# Variational Lang-Firsov transformation and its spurious jump

An electron on a deformable lattice can be described by a trial state in which each site's oscillator is shifted by a fraction $\eta$ of the full polaronic displacement. Minimising the energy over $\eta$ gives a polaron mass that jumps at a certain coupling if the hopping is large enough compared with the phonon energy. This page derives the threshold and shows that the jump belongs to the trial state, not to the Hamiltonian.

## 1. Model and conventions

The premises are:

- One electron, spin omitted, moves on a periodic hypercubic lattice in $d$ dimensions with spacing $a$. The number of sites $N$ is finite, there are at least three sites per side, and each site has $z=2d$ neighbours.
- Each site carries one orbital and one oscillator of energy $\hbar\omega_0>0$. The zero-point energy is left out.
- The electron couples to the oscillator of the site it occupies (Holstein coupling).

With $n_i=c_i^\dagger c_i$, $t>0$ and $g>0$ the Hamiltonian is

$$H=-t\sum_{\langle i,j\rangle}c_i^\dagger c_j+\hbar\omega_0\sum_i b_i^\dagger b_i-g\hbar\omega_0\sum_i n_i\,(b_i+b_i^\dagger).$$

The first sum counts each neighbour pair in both orders. Three abbreviations are used throughout:

$$G=g^2,\qquad E_p=G\,\hbar\omega_0,\qquad \tau=\frac{zt}{\hbar\omega_0}.$$

## 2. The incomplete shift

Define the unitary operator

$$U=\exp\Big[\eta g\sum_i n_i\,(b_i^\dagger-b_i)\Big].$$

**Oscillator operators.** For a number $s$ let $D(s)=e^{s(b^\dagger-b)}$. Since $[b,b^\dagger-b]=1$,

$$\frac{d}{ds}\,D^\dagger bD=D^\dagger[b,b^\dagger-b]D=1,$$

so $D^\dagger bD=b+s$. The operator $n_i$ commutes with the oscillators, and therefore $U^\dagger b_iU=b_i+\eta g\,n_i$.

**Electron operators.** Acting on an occupied site, $c_i$ changes $n_i$ from 1 to 0. The factor $U$ on its right then contributes $D_i(\eta g)$ and the factor $U^\dagger$ on its left contributes 1. Hence

$$U^\dagger c_iU=c_i\,D_i(\eta g),\qquad U^\dagger c_i^\dagger U=c_i^\dagger\,D_i^\dagger(\eta g).$$

**Transformed Hamiltonian.** With $n_i^2=n_i$ the oscillator energy becomes

$$\hbar\omega_0\big[b_i^\dagger b_i+\eta g\,n_i(b_i+b_i^\dagger)+\eta^2G\,n_i\big],$$

and the coupling becomes

$$-g\hbar\omega_0\,n_i(b_i+b_i^\dagger)-2\eta G\hbar\omega_0\,n_i .$$

Adding these and the transformed hopping gives

$$U^\dagger HU=-t\sum_{\langle i,j\rangle}c_i^\dagger c_j\,D_i^\dagger D_j+\hbar\omega_0\sum_i b_i^\dagger b_i-(1-\eta)g\hbar\omega_0\sum_i n_i(b_i+b_i^\dagger)-E_p\,\eta(2-\eta).$$

The last term uses $\sum_i n_i=1$. At $\eta=1$ the linear coupling vanishes, which is the full Lang-Firsov transformation.

## 3. Trial energy

The trial state is $U$ applied to the uniform electron state $N^{-1/2}\sum_i c_i^\dagger|0\rangle$ with all oscillators in their vacuum. Its energy is the expectation value of $U^\dagger HU$ in the unshifted state. The terms in $b_i^\dagger b_i$ and $b_i+b_i^\dagger$ have zero vacuum average.

For the hopping, $[sb^\dagger,-sb]=s^2$ is a number, so the Baker-Campbell-Hausdorff formula gives

$$D(s)=e^{-s^2/2}\,e^{sb^\dagger}e^{-sb},\qquad \langle0|D(s)|0\rangle=e^{-s^2/2}.$$

A hop involves two different oscillators, each contributing this factor with $s^2=\eta^2G$. The product is $e^{-\eta^2G}$. The uniform state gives $-zt$ for the bare hopping, so

$$\boxed{E(\eta)=-E_p\,\eta(2-\eta)-zt\,e^{-\eta^2G}}$$

By the variational principle $E(\eta)$ is an upper bound to the ground-state energy of $H$ for every $\eta$.

**Effective mass.** Give the hops along $+x$ a phase $e^{i\theta}$ and those along $-x$ the phase $e^{-i\theta}$. In the uniform state this twist acts as a wavevector of magnitude $|\theta|/a$ along $x$, and

$$E(\eta,\theta)=-E_p\,\eta(2-\eta)-t\,e^{-\eta^2G}\,(z-2+2\cos\theta).$$

The effective mass is defined by $1/m^*=(a^2/\hbar^2)\,\partial^2E/\partial\theta^2$ at $\theta=0$. With $\eta$ held at its optimum for $\theta=0$, the curvature is $2t\,e^{-\eta^2G}$. Without coupling it is $2t$, which defines the bare mass $m$. Thus

$$\frac{m^*}{m}=e^{\eta^2G}.$$

## 4. Stationary points

Differentiation gives

$$\frac{1}{\hbar\omega_0}\frac{dE}{d\eta}=2G\left[\tau\eta\,e^{-\eta^2G}-(1-\eta)\right].$$

The bracket is negative for $\eta\le0$ and positive for $\eta\ge1$, so every stationary point lies in $0<\eta<1$. Setting the bracket to zero yields the self-consistency condition

$$\boxed{\eta=\frac{1}{1+\tau\,e^{-\eta^2G}}}$$

It can have several solutions. To count them, solve it for $G$ instead of $\eta$:

$$G=\Gamma(\eta)\equiv\frac{1}{\eta^2}\ln\frac{\tau\eta}{1-\eta}.$$

This function vanishes at $\eta_0=1/(1+\tau)$, is negative below $\eta_0$, and tends to infinity as $\eta\to1$. Rearranging the bracket shows that $dE/d\eta>0$ where $\Gamma(\eta)>G$, and $dE/d\eta<0$ where $\Gamma(\eta)<G$. A crossing of the level $G$ on a rising part of $\Gamma$ is therefore a minimum of $E$, and one on a falling part is a maximum.

The question of two minima is now the question of whether $\Gamma$ has a falling part.

## 5. The threshold

The derivative of $\Gamma$ is

$$\Gamma'(\eta)=\frac{2}{\eta^3}\left[h(\eta)-\ln\tau\right],\qquad h(\eta)=\frac{1}{2(1-\eta)}-\ln\frac{\eta}{1-\eta}.$$

The function $h$ tends to $+\infty$ at both ends of $0<\eta<1$, and

$$h'(\eta)=\frac{3\eta-2}{2\eta(1-\eta)^2}.$$

It falls up to $\eta=2/3$ and rises beyond, so its minimum is $h(2/3)=3/2-\ln2$. Two cases follow.

**Case $\ln\tau\le 3/2-\ln2$.** Here $\Gamma'\ge0$, with equality at no more than one point. $\Gamma$ increases strictly, each $G>0$ has one solution $\eta$, and that solution varies continuously with $G$. There is no jump.

**Case $\ln\tau>3/2-\ln2$.** The equation $h(\eta)=\ln\tau$ has two roots, $\eta_a<2/3<\eta_b$, and $\Gamma$ falls between them. At $\eta_0$ one has $h(\eta_0)-\ln\tau=1/[2(1-\eta_0)]>0$, so $\eta_0$ lies outside this interval. Since $\tau>2$ in this case, $\eta_0<1/3$, and hence $\eta_0<\eta_a$. The falling part thus lies at positive $G$.

The condition for two minima at some coupling is therefore

$$\boxed{\frac{zt}{\hbar\omega_0}>\tau_c=\frac{e^{3/2}}{2}}$$

with $\tau_c=$ 2.24.

At a turning point $\ln[\tau\eta/(1-\eta)]=1/[2(1-\eta)]$, so the coupling there is

$$G=\frac{1}{2\eta^2(1-\eta)}.$$

At threshold the two turning points merge at the critical point

$$\eta_c=\frac23,\qquad g_c^2=\frac{27}{8},\qquad \left.\frac{m^*}{m}\right|_c=e^{3/2}.$$

How does a second minimum become possible as $\tau$ passes its threshold? The curves show $G=\Gamma(\eta)$, the coupling at which a shift $\eta$ is stationary, for the fixed ratios $\tau=2$, $\tau=\tau_c=$ 2.24 and $\tau=3$. The first rises throughout and the second is level only at $\eta_c=2/3$, while the third has a falling part, so that one value of $G$ can meet it three times, at two minima of the energy and a maximum between them.

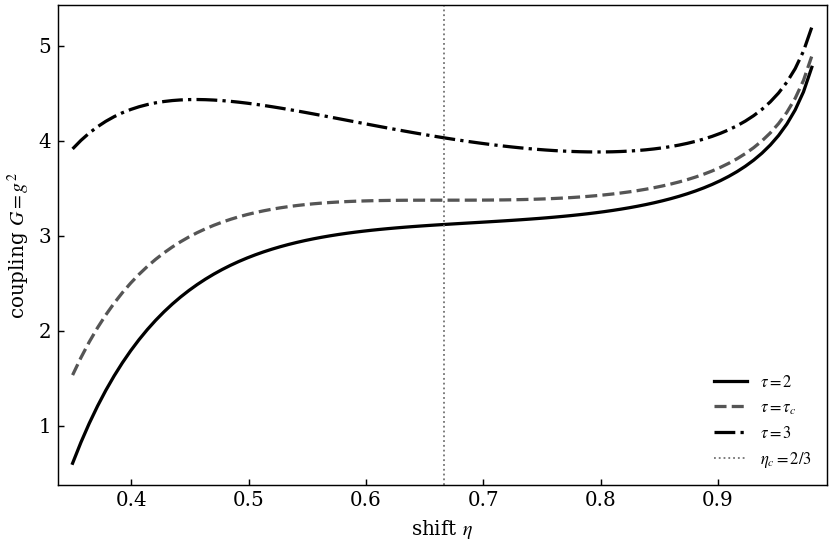

## 6. Where the jump occurs

Let $\tau>\tau_c$. For $\Gamma(\eta_b)<G<\Gamma(\eta_a)$ there are two minima, $\eta_1<\eta_a$ and $\eta_2>\eta_b$, with a maximum between them. Their energies $E_1$ and $E_2$ must be compared.

Along a branch of stationary points $dE/d\eta=0$, so the explicit dependence on $G$ gives the whole derivative:

$$\frac{1}{\hbar\omega_0}\frac{dE}{dG}=-\eta(2-\eta)+\tau\eta^2e^{-\eta^2G}.$$

The self-consistency condition turns the last term into $\eta(1-\eta)$. The result is

$$\frac{dE}{dE_p}=-\eta .$$

Hence $E_1-E_2$ grows with $G$, at the rate $\hbar\omega_0(\eta_2-\eta_1)>0$. The signs at the ends of the window are as follows:

- At $G=\Gamma(\eta_b)$ the upper minimum merges with the maximum at $\eta_b$. Between $\eta_1$ and $\eta_b$ the energy rises, so $E_1<E_2$.
- At $G=\Gamma(\eta_a)$ the lower minimum merges with the maximum at $\eta_a$. Between $\eta_a$ and $\eta_2$ the energy falls, so $E_1>E_2$.

The energies cross once, at a coupling $G_J$ inside the window. There the optimum changes from $\eta_1$ to $\eta_2$. The minimised energy is continuous, but its slope with respect to $E_p$ changes from $-\eta_1$ to $-\eta_2$. The mass ratio can be rewritten with the self-consistency condition as

$$\frac{m^*}{m}=\frac{\tau\eta}{1-\eta},$$

which increases with $\eta$. The mass therefore jumps upward.

## 7. Why the jump is spurious

The ground-state energy $E_0(g,\theta)$ of $H$ itself has neither the kink nor the mass jump. The argument holds for every finite $N$ allowed in Section 1 and has three steps.

**Discrete levels and a regular perturbation.** The electron has $N$ basis states and there are $N$ oscillators, so the spectrum is discrete. For one oscillator and a normalised state $\psi$,

$$\|(b+b^\dagger)\psi\|\le2\,\langle\psi|(b^\dagger b+1)|\psi\rangle^{1/2}\le2\varepsilon\,\|(b^\dagger b+1)\psi\|+\frac{1}{2\varepsilon}$$

for every $\varepsilon>0$. The coupling is thus bounded relative to the oscillator energy with an arbitrarily small factor. The hopping is a bounded operator that depends analytically on $\theta$. Under these conditions Kato's perturbation theory makes every isolated, nondegenerate level analytic in $g$ and $\theta$.

**No degeneracy at $\theta=0$.** Use the oscillator coordinates $x_i=(b_i+b_i^\dagger)/\sqrt2$. For a fixed electron site, the oscillators have a real potential and the usual kinetic energy, so their imaginary-time kernel is strictly positive. Expand $e^{-\beta H}$, with $\beta>0$, in powers of the hopping. Each hop enters with the factor $+t$, so no term is negative. The lattice is connected, so any two sites are joined by some sequence of hops, which contributes a positive term. The whole kernel is strictly positive, and the Perron-Frobenius theorem in Jentzsch's form for integral operators gives a nondegenerate ground state.

**Conclusion.** $E_0(g,\theta)$ is analytic near $\theta=0$ for every real $g$. Its slope in $g$ and its curvature in $\theta$, which sets $1/m^*$, are continuous functions of $g$. The trial energy of Section 3 has the same form on the same finite lattice, yet for $\tau>\tau_c$ its slope and curvature jump at $G_J$. The jump is produced by restricting the state to a single shift parameter $\eta$.

## 8. Illustration: a model C$_{60}$ crystal

Treat each molecule as a site of a simple cubic lattice with $z=6$ and an even number of sites per side. Keep one orbital to stand for the threefold t$_{1u}$ level, and one intramolecular mode. The bare band then runs from $-zt$ to $+zt$, and its half-width is $zt$. The half-width is assumed to be 0.25 eV and the phonon energy is assumed to be 0.1 eV. The results below belong to this model.

**Threshold.** The ratio is $\tau=$ 2.50, which exceeds $\tau_c=$ 2.24. At this half-width a jump occurs for phonon energies below $zt/\tau_c=$ 112 meV.

**Window of two minima.** Solving $h(\eta)=\ln\tau$ gives $\eta_a=$ 0.546 and $\eta_b=$ 0.755. The turning-point formula then places the window between $g^2=$ 3.582 and $g^2=$ 3.693.

**Crossing.** Start from the middle of the window, solve the self-consistency condition on both branches, and correct the coupling by Newton's rule with the slope from Section 6:

$$G\;\to\;G+\frac{E_1-E_2}{\hbar\omega_0\,(\eta_1-\eta_2)}.$$

Repeating this gives $g_J^2=$ 3.634, or $E_p=$ 0.363 eV. Both minima then have the energy −0.373 eV, measured from the centre of the bare band.

| Quantity at the crossing | Lower branch | Upper branch |
|---|---|---|
| Shift $\eta$ | 0.482 | 0.832 |
| Mass ratio $m^*/m$ | 2.33 | 12.3 |
| Slope $dE/dE_p$ | −0.482 | −0.832 |

The variational mass increases by a factor of 5.31 at $g_J^2$. By Section 7, the ground state of the same model Hamiltonian on any such finite lattice passes through this coupling with a continuous mass.